# Double-EWMA weights for a pad-wear drift whose slope changes

## The control loop

**Student:** I have a polishing step that drifts as the pad wears, with a slope that changes from pad to pad, and a controller with two weights. If small weights follow a new slope slowly and large weights feed scatter back into the process, why should the best compromise have a closed form?

**Lecturer:** Because the loop has two adjustable coefficients, and they can be made to cancel the two coefficients that describe the drift. Number the runs by an integer $t$, and let $B$ be the backshift operator, so that $BD(t)=D(t-1)$. The measured output of run $t$, say the thickness removed, is

$$y(t)=c+b\,u(t)+D(t).\tag{1}$$

Here $u$ is the setting, say the polish time, $c$ is a constant offset, $b>0$ is the constant process gain and $D$ is the disturbance. The error is $e(t)=y(t)-T$ for a fixed target $T$.

The controller works with a nominal gain $b_0>0$ and keeps a level estimate $a$ and a trend estimate $p$. Each run is measured before the next is set:

$$\begin{aligned}u(t)&=\frac{T-a(t-1)-p(t-1)}{b_0},\\ a(t)&=a(t-1)+p(t-1)+L_1e(t),\\ p(t)&=p(t-1)+L_2e(t).\end{aligned}\tag{2}$$

The weights $L_1$ and $L_2$ are constants that we may choose freely.

**Student:** You call that a double EWMA, but I see no exponentially weighted moving average in it.

**Lecturer:** The first line of (2) gives $y(t)-b_0u(t)=e(t)+a(t-1)+p(t-1)$. The two updates can therefore be written as

$$\begin{aligned}a(t)&=L_1\,[y(t)-b_0u(t)]+(1-L_1)\,[a(t-1)+p(t-1)],\\ p(t)&=L_2\,[y(t)-b_0u(t)-a(t-1)]+(1-L_2)\,p(t-1).\end{aligned}$$

Each line blends a new observation with the previous prediction, which is the EWMA recursion.

Now eliminate the estimates. The updates in (2) say $(1-B)a=Bp+L_1e$ and $(1-B)p=L_2e$. The forecast $f(t)=a(t-1)+p(t-1)$ then obeys

$$(1-B)^2f=\left[(L_1+L_2)B-L_1B^2\right]e .$$

By (1), the error is a constant plus $D-(b/b_0)f$. Two differences remove the constant and leave

$$\Phi(B)\,e(t)=(1-B)^2D(t),\qquad \Phi(B)=1-(2-g_1-g_2)B+(1-g_1)B^2,\tag{3}$$

with the loop gains $g_1=L_1b/b_0$ and $g_2=L_2b/b_0$.

**Student:** So the weights and the gain ratio enter through those two products. Which values are allowed?

**Lecturer:** The loop is stable when both zeros of $\Phi$ lie outside the unit circle. For a quadratic, Jury's conditions are $\Phi(1)>0$, $\Phi(-1)>0$ and $|1-g_1|<1$. They define a triangle:

$$g_1>0,\qquad g_2>0,\qquad \Delta\equiv4-2g_1-g_2>0.\tag{4}$$

Inside it the start-up transient decays. By the output variance $V$ we mean the variance of $e$ in the stationary state that remains.

## A model with one level and one slope

**Student:** Then give me a disturbance that looks like pad wear, with as few parts as possible.

**Lecturer:** Take a wear level $m$, a slope $s$ and a run-to-run scatter $v$:

$$D(t)=m(t)+v(t),\qquad m(t)=m(t-1)+s(t-1),\qquad s(t)=s(t-1)+z(t).\tag{5}$$

The slope increment is $z(t)=\chi(t)J(t)$. The indicator $\chi(t)$ is 1 if the pad is changed after run $t$ and 0 otherwise. A change has probability $1/n$, so the mean pad life is $n$ runs. The jump $J$ has mean zero and variance $\sigma_J^2$, and the scatter has mean zero and variance $\sigma_v^2$. All values of $\chi$, $J$ and $v$ are mutually independent.

In this model the wear is a straight line during the life of a pad, and a pad change alters the slope without a step in the level. The controller is not told when a change occurs.

**Student:** But $z$ is zero for a long stretch and then jumps. Can you treat that as noise?

**Lecturer:** The variance of a linear filter's output depends on the input through its autocovariances. Since $J$ has mean zero and the runs are independent, $z$ has mean zero, no correlation between runs, and variance $\sigma_z^2=\sigma_J^2/n$. Differencing (5) twice gives

$$(1-B)^2D(t)=z(t-1)+(1-B)^2v(t),\tag{6}$$

so the loop is driven by two uncorrelated white sequences. Their ratio $\lambda=\sigma_z/\sigma_v$, which we take positive and finite, is the one dimensionless parameter of the disturbance's spectrum.

**Student:** Then I want the variance for arbitrary weights, so that I can minimise it myself.

**Lecturer:** Pass white noise of unit variance through $1/\Phi(B)$, and call the autocovariance of the result at lag $k$ $R_k$. With $\phi_1=2-g_1-g_2$ and $\phi_2=g_1-1$, the Yule–Walker equations are

$$R_0=\phi_1R_1+\phi_2R_2+1,\qquad R_1=\phi_1R_0+\phi_2R_1,\qquad R_2=\phi_1R_1+\phi_2R_0 .$$

Their solution is

$$R_0=\frac{2-g_1}{g_1g_2\Delta},\qquad R_1=\frac{2-g_1-g_2}{g_1g_2\Delta},\qquad R_2=\frac{(2-g_1-g_2)^2-(1-g_1)(2-g_1)}{g_1g_2\Delta}.\tag{7}$$

The slope changes contribute $\sigma_z^2R_0$ to $V$. The scatter enters through a second difference, with coefficients $1,-2,1$, and contributes $\sigma_v^2(6R_0-8R_1+2R_2)$. Adding the two gives

$$W\equiv\frac{V}{\sigma_v^2}=\frac{2(2g_1+g_2)}{g_1\Delta}+\lambda^2\,\frac{2-g_1}{g_1g_2\Delta}.\tag{8}$$

**Student:** How do I know that this has a minimum inside the triangle, and does not keep falling towards an edge?

**Lecturer:** In the triangle $2g_1+g_2>2g_1$ and $2-g_1>\Delta/2$. Hence $W>4/\Delta+\lambda^2/(2g_1g_2)$, which diverges at every edge and corner. A minimum therefore exists inside, and it is a stationary point.

Write $W=P/Q$ with $P=2g_2(2g_1+g_2)+(2-g_1)\lambda^2$ and $Q=g_1g_2\Delta$. At a stationary point each partial derivative of $P$ equals $W$ times that of $Q$:

$$4g_2-\lambda^2=Wg_2(4-4g_1-g_2),\tag{9a}$$

$$2(g_1+g_2)=Wg_1(2-g_1-g_2).\tag{9b}$$

Multiply (9a) by $2-g_1$ and add it to $P=WQ$. The terms in $\lambda^2$ cancel, and division by $2g_2$ leaves $g_2+4=W[(2-g_1)^2-g_2]$. Eliminating $W$ between this and (9b) gives a product:

$$\left[(2-g_1)g_2-g_1^2\right]\Delta=0 .$$

**Student:** And $\Delta$ is positive, so the bracket vanishes. That fixes $g_2$ in terms of $g_1$, but where has $\lambda$ gone?

**Lecturer:** It returns through (9a). Put your relation into (9b) to get $W$, and then put $W$ into (9a):

$$g_2=\frac{g_1^2}{2-g_1},\qquad W=\frac1{1-g_1},\qquad \lambda^2=\frac{g_2^2}{1-g_1}.\tag{10}$$

Since $W$ is positive, $g_1<1$, and we can define $r=\sqrt{1-g_1}$ with $0<r<1$. The last relation says $g_2=\lambda r$, and the first becomes $(1-r^2)^2=\lambda r(1+r^2)$. In terms of $x=r+1/r$ this is the quadratic $x^2-\lambda x-4=0$. It has one positive root, which exceeds 2, so the stationary point is unique and is the minimum:

$$\begin{gathered}x=\frac{\lambda+\sqrt{\lambda^2+16}}2,\qquad r=\frac{x-\sqrt{x^2-4}}2,\\ g_1=1-r^2,\qquad g_2=\lambda r,\qquad V_{\min}=\frac{\sigma_v^2}{r^2}.\end{gathered}\tag{11}$$

**Student:** Could the model be smaller still, with one source of noise?

**Lecturer:** Then the compromise disappears. Without slope changes, $\lambda\to0$ and $r\to1$, and both loop gains go to zero. Without scatter, $\lambda\to\infty$ and $r\to0$, and by (10) both go to 1. The two sources together place the optimum between these limits.

## The general statement

**Student:** That factorisation looks like luck. Why should I expect anything similar for another disturbance?

**Lecturer:** Take any integrated moving average of order (2,2), written IMA(2,2):

$$(1-B)^2D(t)=\Theta(B)\,\varepsilon(t),\qquad \Theta(B)=1-q_1B-q_2B^2 .\tag{12}$$

The minus signs in $\Theta$ are our convention. The shocks $\varepsilon$ are uncorrelated, with mean zero and variance $\sigma^2$. We require the model to be invertible, which means that both zeros of $\Theta$ lie outside the unit circle.

By (3), $\Phi(B)e=\Theta(B)\varepsilon$. For a stable loop we can expand $\Theta/\Phi=1+\psi_1B+\psi_2B^2+\dots$, where the leading coefficient is 1 because both polynomials start with 1. The shocks are uncorrelated, so

$$V=\sigma^2\Big(1+\sum_{j\ge1}\psi_j^2\Big)\ge\sigma^2 .\tag{13}$$

Equality holds if and only if every $\psi_j$ vanishes, that is, $\Phi=\Theta$. The coefficients of $B^2$ then give $1-g_1=-q_2$, and those of $B$ give $2-g_1-g_2=q_1$. Marking the optimum with a star,

$$\boxed{\;g_1^*=L_1^*\frac{b}{b_0}=1+q_2,\qquad g_2^*=L_2^*\frac{b}{b_0}=1-q_1-q_2\;}\tag{14}$$

With these weights $e(t)=\varepsilon(t)$ and $V=\sigma^2$. The loop is stable, because the zeros of $\Phi$ are now those of the invertible $\Theta$.

**Student:** That is the best double EWMA. Couldn't a controller with a third or fourth weight beat it?

**Lecturer:** Consider any linear controller with constant coefficients that sets $u(t)$ from the errors up to run $t-1$, and whose error is a convergent sum of present and past shocks. The shock $\varepsilon(t)$ enters $D(t)$ with coefficient 1. The setting $u(t)$ is built from earlier errors, which contain earlier shocks, so it cannot change that coefficient. The bound (13) therefore holds for this whole class, and two weights already reach it.

**Student:** And what do I pay for missing the optimum?

**Lecturer:** Put $\delta_1=g_1-g_1^*$ and $\delta_2=g_2-g_2^*$. Then $\Theta-\Phi=-(\delta_1+\delta_2)B+\delta_1B^2$, and the error is $\varepsilon(t)$ plus past shocks filtered by $(\Theta-\Phi)/\Phi$. The second part is uncorrelated with $\varepsilon(t)$ and has variance

$$\sigma^2\left\{\left[(\delta_1+\delta_2)^2+\delta_1^2\right]R_0-2\delta_1(\delta_1+\delta_2)R_1\right\}.$$

Inserting (7) gives, throughout the triangle,

$$\frac V{\sigma^2}=1+\frac{2\delta_1(\delta_1+\delta_2)+(2-g_1)\,\delta_2^2/g_2}{g_1\Delta}.\tag{15}$$

## The pad model as an IMA(2,2)

**Student:** Your general model has one shock per run. The pad model has two sources, and one of them is a sequence of isolated jumps. Why should (14) apply to it?

**Lecturer:** We can construct the single shock. Normalise spectra so that the variance is $\pi^{-1}\int_0^\pi S(\omega)\,d\omega$, with $\omega$ in radians per run. White noise then has a constant spectrum equal to its variance, and a filter multiplies a spectrum by its squared modulus at $B=\mathrm e^{-i\omega}$. A single difference multiplies it by $\eta=2-2\cos\omega$. The right side of (6) thus has the spectrum

$$S=\sigma_z^2+\sigma_v^2\eta^2 .\tag{16}$$

For the right side of (12), use $\cos\omega=1-\eta/2$ and $\cos2\omega=1-2\eta+\eta^2/2$ to obtain

$$\sigma^2|\Theta|^2=\sigma^2\left\{(1-q_1-q_2)^2+\left[q_1(1-q_2)+4q_2\right]\eta-q_2\eta^2\right\}.\tag{17}$$

Match the three powers of $\eta$. The $\eta^2$ terms require $q_2<0$, so write $q_2=-\rho^2$ with $\rho>0$, which gives $\sigma=\sigma_v/\rho$. The constant terms give $1-q_1-q_2=\lambda\rho$, with the positive sign because invertibility requires $\Theta(1)>0$. The term linear in $\eta$ must vanish, and after division by $\rho^2$ that condition reads

$$\left(\rho+\frac1\rho\right)^2-\lambda\left(\rho+\frac1\rho\right)-4=0 .$$

**Student:** That is the quadratic we found for $x$.

**Lecturer:** So $\rho=r$ solves it, and

$$q_1=1+r^2-\lambda r=\frac{4r^2}{1+r^2},\qquad q_2=-r^2,\qquad \sigma=\frac{\sigma_v}{r}.\tag{18}$$

This $\Theta$ is invertible, since $\Theta(1)=\lambda r>0$, $\Theta(-1)=1+q_1+r^2>0$ and $|q_2|<1$. We may therefore define $\varepsilon$ by passing the right side of (6) through $1/\Theta(B)$. Its spectrum is the constant $\sigma^2$, so these shocks are uncorrelated. The proof of (14) needed neither independent nor Gaussian shocks, and it applies.

Now compare the results. Inserting (18) into (14) gives $g_1^*=1-r^2$ and $g_2^*=\lambda r$, with $V=\sigma_v^2/r^2$. These are the values (11) that came from the direct minimisation.

**Student:** You skipped a root. The equation is also solved by $\rho=1/r$, and then the shock variance is $\sigma_v^2r^2$, which is smaller. Why not aim for that?

**Lecturer:** That root reproduces the same spectrum, but it has $q_2=-1/r^2<-1$ and is not invertible. Put into (14), it demands $g_1=1-1/r^2<0$, outside the triangle (4). The expansion leading to (13) needs a stable loop, so the invertible root is the one to use.

## Numbers

**Student:** What does this give for an actual set of weights?

**Lecturer:** Take a model process with assumed parameters. The scatter is $\sigma_v$ = 1 nm, the slope jumps have $\sigma_J$ = 0.5 nm per run, and the mean pad life is $n$ = 100 runs. The assumed true gain is $b$ = 5 nm/s and the assumed nominal gain is $b_0$ = 4 nm/s. All the numbers that follow belong to this model.

We get $\lambda$ = 0.0500, $x$ = 2.0252 and $r$ = 0.8535. The direct solution (11) gives $g_1$ = 0.2716 and $g_2$ = 0.04267. The equivalent IMA(2,2) has $q_1$ = 1.68574 and $q_2$ = -0.72842, so that $1+q_2$ = 0.2716 and $1-q_1-q_2$ = 0.04267.

Dividing by $b/b_0$ = 1.25 gives the weights $L_1^*$ = 0.217 and $L_2^*$ = 0.0341. The smallest root-mean-square error is $\sigma$ = 1.172 nm.

**Student:** Two formulas agreeing at one point doesn't convince me. Try some wrong weights.

**Lecturer:** Equation (8) was computed from the two sources and (15) from the single shock. Both describe the same spectrum passed through the same filter, so they agree for any stable choice:

| Choice of weights | $L_1$ | $L_2$ | $\sqrt V$ (nm) | $V/\sigma^2$ from (8) | $V/\sigma^2$ from (15) |
|---|---|---|---|---|---|
| Optimum | 0.217 | 0.0341 | 1.172 | 1.000 | 1.000 |
| Gain ratio taken as 1 | 0.272 | 0.0427 | 1.179 | 1.013 | 1.013 |
| Both halved | 0.109 | 0.0171 | 1.264 | 1.164 | 1.164 |
| Both doubled | 0.435 | 0.0683 | 1.246 | 1.131 | 1.131 |
| Trend weight divided by 10 | 0.217 | 0.00341 | 1.499 | 1.637 | 1.637 |

Each detuned row has a larger variance than the first. In the second row the weights were set equal to $1+q_2$ and $1-q_1-q_2$ without dividing by $b/b_0$, which raises the variance by 1.3 percent.

**Student:** So a wrong nominal gain does no harm as long as I know the ratio?

**Lecturer:** If you know it, (14) absorbs it and the minimum is still $\sigma^2$. If the weights stay fixed and the true gain is $\kappa$ times the value you tuned for, both loop gains are multiplied by $\kappa$. By (4) the loop is then stable for $0<\kappa<4/(2g_1^*+g_2^*)$, and this upper limit is 6.83 in our model.

Multiplying both optimal loop gains by $\kappa$, or only one of them, gives the variances plotted here from (8) at fixed $\lambda$ = 0.0500; the points are the first four rows of the table, from (15). All three curves touch the bound $V=\sigma^2$ at $\kappa=1$ and rise on either side. The minimum is broad: halving both gains raises the variance by 16 percent, and doubling them raises it by 13 percent.

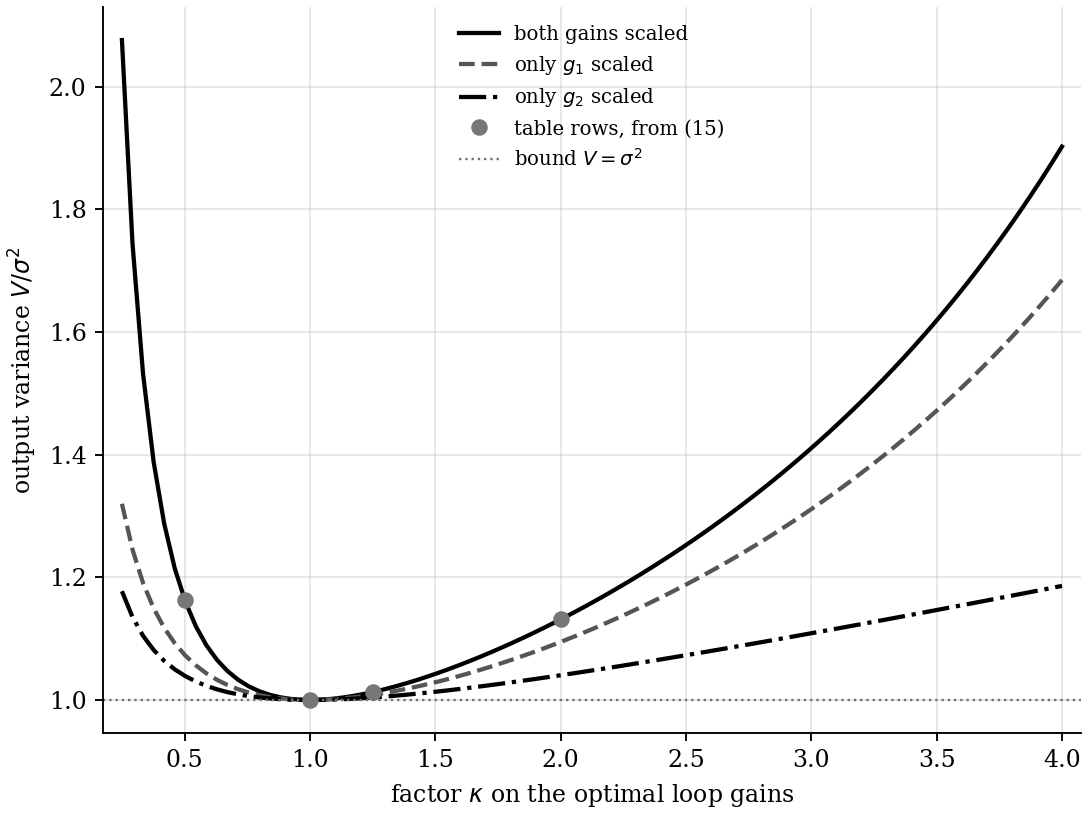

## What happens at a pad change

**Student:** I still don't believe that the error is white. After a slope jump the controller lags for several runs, and all those errors have the same sign.

**Lecturer:** The lag is there. At the optimum $\Phi=1-2r\cos\theta\,B+r^2B^2$ with $\cos\theta=2r/(1+r^2)$. Expanding $1/\Phi$ shows that a jump $J$ at run $t_0$ adds

$$J\,r^j\,\frac{\sin[(j+1)\theta]}{\sin\theta},\qquad j=0,1,2,\dots$$

to the error of run $t_0+1+j$. For a jump of 0.5 nm per run, this contribution climbs to a first maximum of 1.20 nm five runs after the change, and it dies away within an envelope proportional to $r^j$.

Whiteness, however, concerns the total error, averaged over pad changes and scatter. Divide (16) by $|\Theta|^2=r^2(\lambda^2+\eta^2)$ and keep the two sources apart:

$$S_e=\sigma^2\,\frac{\lambda^2}{\lambda^2+\eta^2}+\sigma^2\,\frac{\eta^2}{\lambda^2+\eta^2}.$$

The first term comes from the slope jumps and is concentrated at low frequency. The second comes from the scatter. Their sum is the constant $\sigma^2$, so their autocovariances cancel at every nonzero lag.

**Student:** Then how much of the minimum variance is caused by the pads?

**Lecturer:** The fraction is $\sigma_z^2R_0/\sigma^2$, which (7) and (10) reduce to $g_1/\Delta$, or 7.95 percent. The scatter of the current run supplies the fraction $\sigma_v^2/\sigma^2=r^2$, or 72.8 percent. The remaining 19.2 percent is earlier scatter fed back through the settings.

## Beyond the one-parameter curve

**Student:** Your optimum lies on the curve $g_2=g_1^2/(2-g_1)$, whereas (14) can reach any point of the triangle. Is the curve a general rule? Suppose a new pad also shifts the level.

**Lecturer:** The curve expresses the absence of a term linear in $\eta$ in (16). Let a pad change after run $t$ shift the level by $w(t)=\chi(t)K(t)$, so that the update of $m$ in (5) becomes $m(t)=m(t-1)+s(t-1)+w(t-1)$. The values of $K$ have mean zero and variance $\sigma_K^2$ and are independent of each other and of everything else. Although $w$ and $z$ occur at the same runs, they are uncorrelated, because $K$ and $J$ are independent with mean zero.

Equation (6) gains the term $(1-B)w(t-1)$, and the spectrum (16) gains $\mu\sigma_v^2\eta$, with $\mu=\sigma_K^2/(n\sigma_v^2)$. The constant and quadratic terms match (17) as before. The linear term now gives $x^2-\lambda x-4=\mu$, so

$$x=\frac{\lambda+\sqrt{\lambda^2+16+4\mu}}2 .$$

With $r$ computed from this $x$ as in (11), we again have $q_2=-r^2$ and $q_1=1+r^2-\lambda r$. The linear term also says $q_1(1+r^2)=(4+\mu)r^2$, so $q_1$ is positive and $\Theta$ is still invertible. Equation (14) gives $g_1^*=1-r^2$ and $g_2^*=\lambda r$. A larger $\mu$ raises $x$ and lowers $r$, so level steps raise the level weight and lower the trend weight.

For an assumed $\sigma_K$ = 5 nm we get $\mu$ = 0.250, $g_1^*$ = 0.444, $g_2^*$ = 0.0373 and $\sigma$ = 1.341 nm. The curve would give $g_2$ = 0.127 at this $g_1$, so the optimum has left it. By (15), keeping the earlier weights would put the variance 6.3 percent above the new minimum.

**Student:** So the curve belongs to the small model. What must I assume to use (14) itself?

**Lecturer:** The process is linear with a constant gain, as in (1), and each run is measured before the next is set. The controller is (2), with constant, unrestricted weights, and the loop is in its stationary state. The disturbance is an invertible IMA(2,2) with uncorrelated shocks of constant variance. Under these premises $L_1b/b_0=1+q_2$ and $L_2b/b_0=1-q_1-q_2$ make the error equal to the shock, and the output variance takes its minimum value $\sigma^2$.